Quantum contribution of an inversion or accumulation layer to the capacitance-equivalent thickness

1. Premises and conventions

I work in SI units, with e > 0 the elementary charge and all capacitances per unit area. The semiconductor fills z > 0 and the insulator ends at z = 0. N is the sheet density of electrons in the layer, and N_dep is the sheet density of ionised acceptors behind it.

The derivation rests on these premises.

(a) The temperature is zero and one subband is occupied. It has g_v equivalent valleys, each with spin degeneracy 2. The z axis is a principal axis of the mass tensor, with mass m_z along z and masses m_x, m_y in the plane.
(b) The wave function vanishes at z = 0. Electrons interact through the mean (Hartree) field, without exchange, correlation or image terms.
(c) The acceptor charge lies so deep that its field is uniform across the electron layer.
(d) N_dep stays constant while the gate voltage changes. Contacts hold the electron Fermi level, and the body terminal takes the potential that a constant N_dep requires.
(e) The gate is an ideal metal. The insulator and its interfaces hold no charge.

I write ε_s = κ_s ε₀ for the semiconductor. Equivalent thicknesses refer to a relative permittivity κ_ref = 3.9, so EOT is defined by C_ox = κ_ref ε₀/EOT. The capacitance-equivalent thickness of the whole stack is defined in the same way, CET = κ_ref ε₀/C, where C is the differential capacitance.

2. From the gate voltage to a series capacitance

Let E_c(0) be the conduction band edge on the semiconductor side of the interface, and E_F the electron Fermi level. The gate Fermi level is E_F − eV_G. The insulator band edge lies Φ_M above the gate Fermi level at the metal, and ΔE_c above E_c(0) at the semiconductor. With the insulator field F_ox counted positive from gate to semiconductor, the insulator band edge rises by eF_ox t_ox across the thickness t_ox:

E_c(0) + ΔE_c − (E_F − eV_G + Φ_M) = eF_ox t_ox.

Solving for the gate voltage gives

eV_G = eF_ox t_ox + Φ_M − ΔE_c + [E_F − E_c(0)].

By Gauss's law the displacement in the insulator is ε_ox F_ox = e(N + N_dep), which is also the gate charge per area. Since t_ox/ε_ox = 1/C_ox, the first term divided by e is e(N + N_dep)/C_ox. The two barriers are constants.

At constant N_dep the gate charge changes by e dN. I therefore differentiate V_G with respect to eN:

1/C = dV_G/d(eN) = 1/C_ox + 1/C_s,

1/C_s = (1/e²) d[E_F − E_c(0)]/dN.

Multiplying by κ_ref ε₀ turns the series law into a sum of thicknesses:

CET = EOT + κ_ref ε₀/C_s.

What remains is to find how E_F − E_c(0) depends on N. I set E_c(0) = 0 from here on and call the subband bottom E₀. Then E_F = E₀ + (E_F − E₀), and each part gives one term of 1/C_s.

3. The density-of-states term

In the plane, the energy above E₀ is ħ²k_x²/(2m_x) + ħ²k_y²/(2m_y). The states below an energy E fill an ellipse in k space. Its semi-axes are √(2m_x E)/ħ and √(2m_y E)/ħ, so its area is 2π m_d E/ħ² with m_d = √(m_x m_y).

Each valley and spin has 1/(4π²) states per unit area of sample and unit area of k space. With 2g_v such sets, filling up to E = E_F − E₀ gives

N = 2g_v · (1/4π²) · 2π m_d (E_F − E₀)/ħ² = g_v m_d (E_F − E₀)/(πħ²).

Hence E_F − E₀ = πħ²N/(g_v m_d), and

1/C_s = πħ²/(g_v m_d e²) + (1/e²) dE₀/dN.

The first term does not depend on N. The second expresses the shift of the subband bottom as the confining field grows.

4. The power law without depletion charge

Let S(z) = ∫_z^∞ |ψ(z′)|² dz′ be the fraction of the electrons lying deeper than z. With N_dep = 0, Gauss's law gives the field eN S(z)/ε_s, directed into the semiconductor. The potential energy of an electron therefore rises with depth as

U(z) = (e²N/ε_s) ∫₀^z S(z′) dz′.

I rescale the depth as z = Lζ. The kinetic operator then carries the factor ħ²/(m_z L²), and the potential carries e²NL/ε_s. The two factors are equal if

L³ = ħ²ε_s/(m_z e²N).

With this L, the Hartree equation divided by ħ²/(m_z L²) contains no parameter. Its lowest eigenvalue is a pure number, so E₀ is that number times ħ²/(m_z L²). Since L ∝ N^(−1/3), this means E₀ ∝ N^(2/3). Differentiation gives

(1/e²) dE₀/dN = 2E₀/(3e²N) ∝ N^(−1/3) (N_dep = 0).

This step used no trial function. For the value of E₀, and for N_dep > 0, I now use one.

5. The Fang–Howard function and its energies

I take the trial function

ψ(z) = √(b³/2) z exp(−bz/2), b > 0.

It vanishes at z = 0. The integral ∫₀^∞ zⁿ exp(−bz) dz = n!/b^(n+1) gives a norm (b³/2)(2/b³) = 1 and a centroid

z̄ = ∫₀^∞ z|ψ|² dz = (b³/2)(6/b⁴) = 3/b.

Kinetic energy. The derivative is ψ′ = √(b³/2)(1 − bz/2) exp(−bz/2). Its square integrates to

(b³/2)[1/b − b/b² + (b²/4)(2/b³)] = b²/4.

The mean kinetic energy along z is thus

E_kin = (ħ²/2m_z)(b²/4) = ħ²b²/(8m_z).

Depletion field. The acceptors contribute a uniform field eN_dep/ε_s, so the potential energy is e²N_dep z/ε_s. Its mean is

V_d = 3e²N_dep/(ε_s b).

Field of the other electrons. Integrating |ψ|² from z to infinity gives

S(z) = exp(−x)(1 + x + x²/2), x = bz.

The mean of U is (e²N/ε_s) ∫₀^∞ |ψ(z)|² [∫₀^z S dz′] dz. I integrate by parts with |ψ|² = −S′. The boundary terms vanish, because the inner integral is zero at z = 0 and S is zero at infinity. This leaves

V_s = (e²N/ε_s) ∫₀^∞ S² dz.

Squaring the polynomial gives 1 + 2x + 2x² + x³ + x⁴/4. Against exp(−2x), the power xⁿ integrates to n!/2^(n+1). The five terms are

1/2 + 1/2 + 1/2 + 3/8 + 3/16 = 33/16,

so V_s = 33e²N/(16ε_s b).

6. Minimising the right energy

The quantity to minimise is the total energy at fixed N and N_dep. At fixed N and N_dep the insulator field is fixed too, so the energy stored in the insulator does not affect the choice of b.

The inner integral in U can be written as ∫₀^z S dz′ = ∫₀^∞ |ψ(z′)|² min(z, z′) dz′. In the mean field, the interaction of two electrons in a layer of area A is therefore (e²/(ε_s A)) min(z, z′), which is symmetric in the pair. Summing V_s over all electrons counts each pair twice, so the total energy contains half of it. Per electron, and leaving out the in-plane energy, which does not depend on b, I get

w(b) = E_kin + V_d + V_s/2 = ħ²b²/(8m_z) + (3e²/(ε_s b)) (N_dep + 11N/32).

The fraction 11/32 comes from 33/32 = 3 × 11/32. I abbreviate N* = N_dep + 11N/32. Setting the derivative to zero,

ħ²b/(4m_z) − 3e²N*/(ε_s b²) = 0,

gives

b³ = 12 m_z e² (N_dep + 11N/32)/(ε_s ħ²).

The second derivative, ħ²/(4m_z) + 6e²N*/(ε_s b³), is positive for every b > 0, so this is the minimum. Using the stationary condition to replace the potential part of w by 2E_kin, I find

w = 3E_kin = 3ħ²b²/(8m_z), so w ∝ N*^(2/3).

7. The subband energy and its slope

A single electron feels the full field of the others. The subband energy therefore contains V_s without the factor one half:

E₀ = E_kin + V_d + V_s = ħ²b²/(8m_z) + (3e²/(ε_s b)) (N_dep + 11N/16).

This agrees with the energy cost of adding an electron. The total energy along z per area is Nw. Since w is stationary in b, I may differentiate at fixed b:

d(Nw)/dN = w + N · 33e²/(32ε_s b) = w + V_s/2 = E₀.

The slope of E₀ follows by differentiating once more, now along the minimum:

dE₀/dN = 2 dw/dN + N d²w/dN².

For the first derivative, stationarity again gives

dw/dN = 33e²/(32ε_s b) = (11/32) e² z̄/ε_s.

For the second, b ∝ N*^(1/3) makes dw/dN ∝ N*^(−1/3). With dN*/dN = 11/32,

N d²w/dN² = −(f/3) dw/dN, f = (11N/32)/N* = 11N/(32N_dep + 11N).

The number f is the share of the electrons in N*, and it lies between 0 and 1. Together,

dE₀/dN = (2 − f/3) dw/dN,

(1/e²) dE₀/dN = (11/16)(1 − f/6) z̄/ε_s.

As a check I set N_dep = 0, so f = 1. The stationary condition then gives V_s = 4E_kin and E₀ = 5E_kin. The relation w = 3E_kin gives dw/dN = 2w/(3N) = 2E_kin/N, and dE₀/dN = (5/3)(2E_kin/N) = 10E_kin/(3N). This equals 2E₀/(3N), as section 4 requires.

8. Result

The complete thickness is

CET = EOT + κ_ref ε₀ πħ²/(g_v m_d e²) + (κ_ref/κ_s)(11/16)(1 − f/6) z̄,

with z̄ = 3/b and b from section 6.

The coefficient (11/16)(1 − f/6) falls from 11/16 towards 55/96 as f grows from 0 to 1. The subband shift thus adds less than the thickness κ_ref z̄/κ_s that a plate of charge at the centroid would suggest. 

At fixed N_dep the shift term decreases as N rises, because z̄ falls and f does not fall. The density-of-states term stays constant.

An accumulation layer obeys the same formula with N_dep = 0 and f = 1, provided that all its charge sits in the one subband and premises (a), (b) and (e) hold.

9. Illustration: a Si(100) electron inversion layer

I take N = 10¹³ cm⁻². The static relative permittivity of silicon is κ_s = 11.7, a compiled value for 300 K (Ioffe Institute), which I use as the permittivity of the zero-temperature model.

The other parameters are assumed: m_z = 0.9 m_e, m_d = 0.2 m_e, g_v = 2, N_dep = 5 × 10¹¹ cm⁻² and EOT = 1 nm. The results below are those of this model.

Confinement. The effective density is N* = 3.94 × 10¹² cm⁻². It gives b = 2.05 nm⁻¹ and a centroid z̄ = 1.46 nm. The electron share is f = 0.873.

Energies. The subband bottom lies E₀ = 211 meV above the interface band edge. The Fermi level lies a further 59.8 meV higher.

Density-of-states term. It contributes

κ_ref ε₀ πħ²/(g_v m_d e²) = 0.129 nm.

Subband-shift term. It contributes

(κ_ref/κ_s)(11/16)(1 − f/6) z̄ = 0.286 nm,

which is the larger of the two.

The subband-shift term is compared with the density-of-states term and with the thickness κ_ref z̄/κ_s of a charge plate at the centroid, as N varies at fixed N_dep = 5 × 10¹¹ cm⁻² with the masses, valley number and permittivities given above. The shift term falls as N rises but stays above the constant density-of-states term over the whole range shown. It also lies below the centroid estimate throughout.

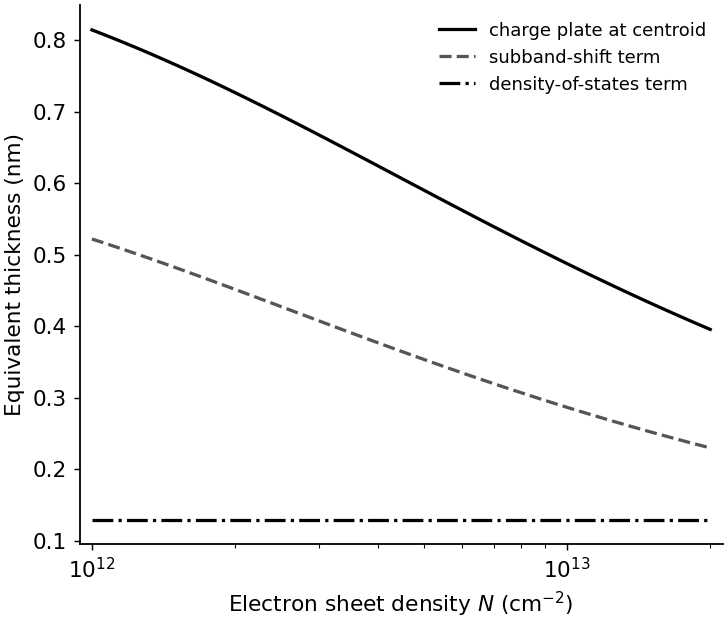

Sum. The semiconductor capacitance is C_s = 0.0831 F/m², and the quantum contribution is CET − EOT = 0.415 nm. The stack therefore has

CET = 1.42 nm.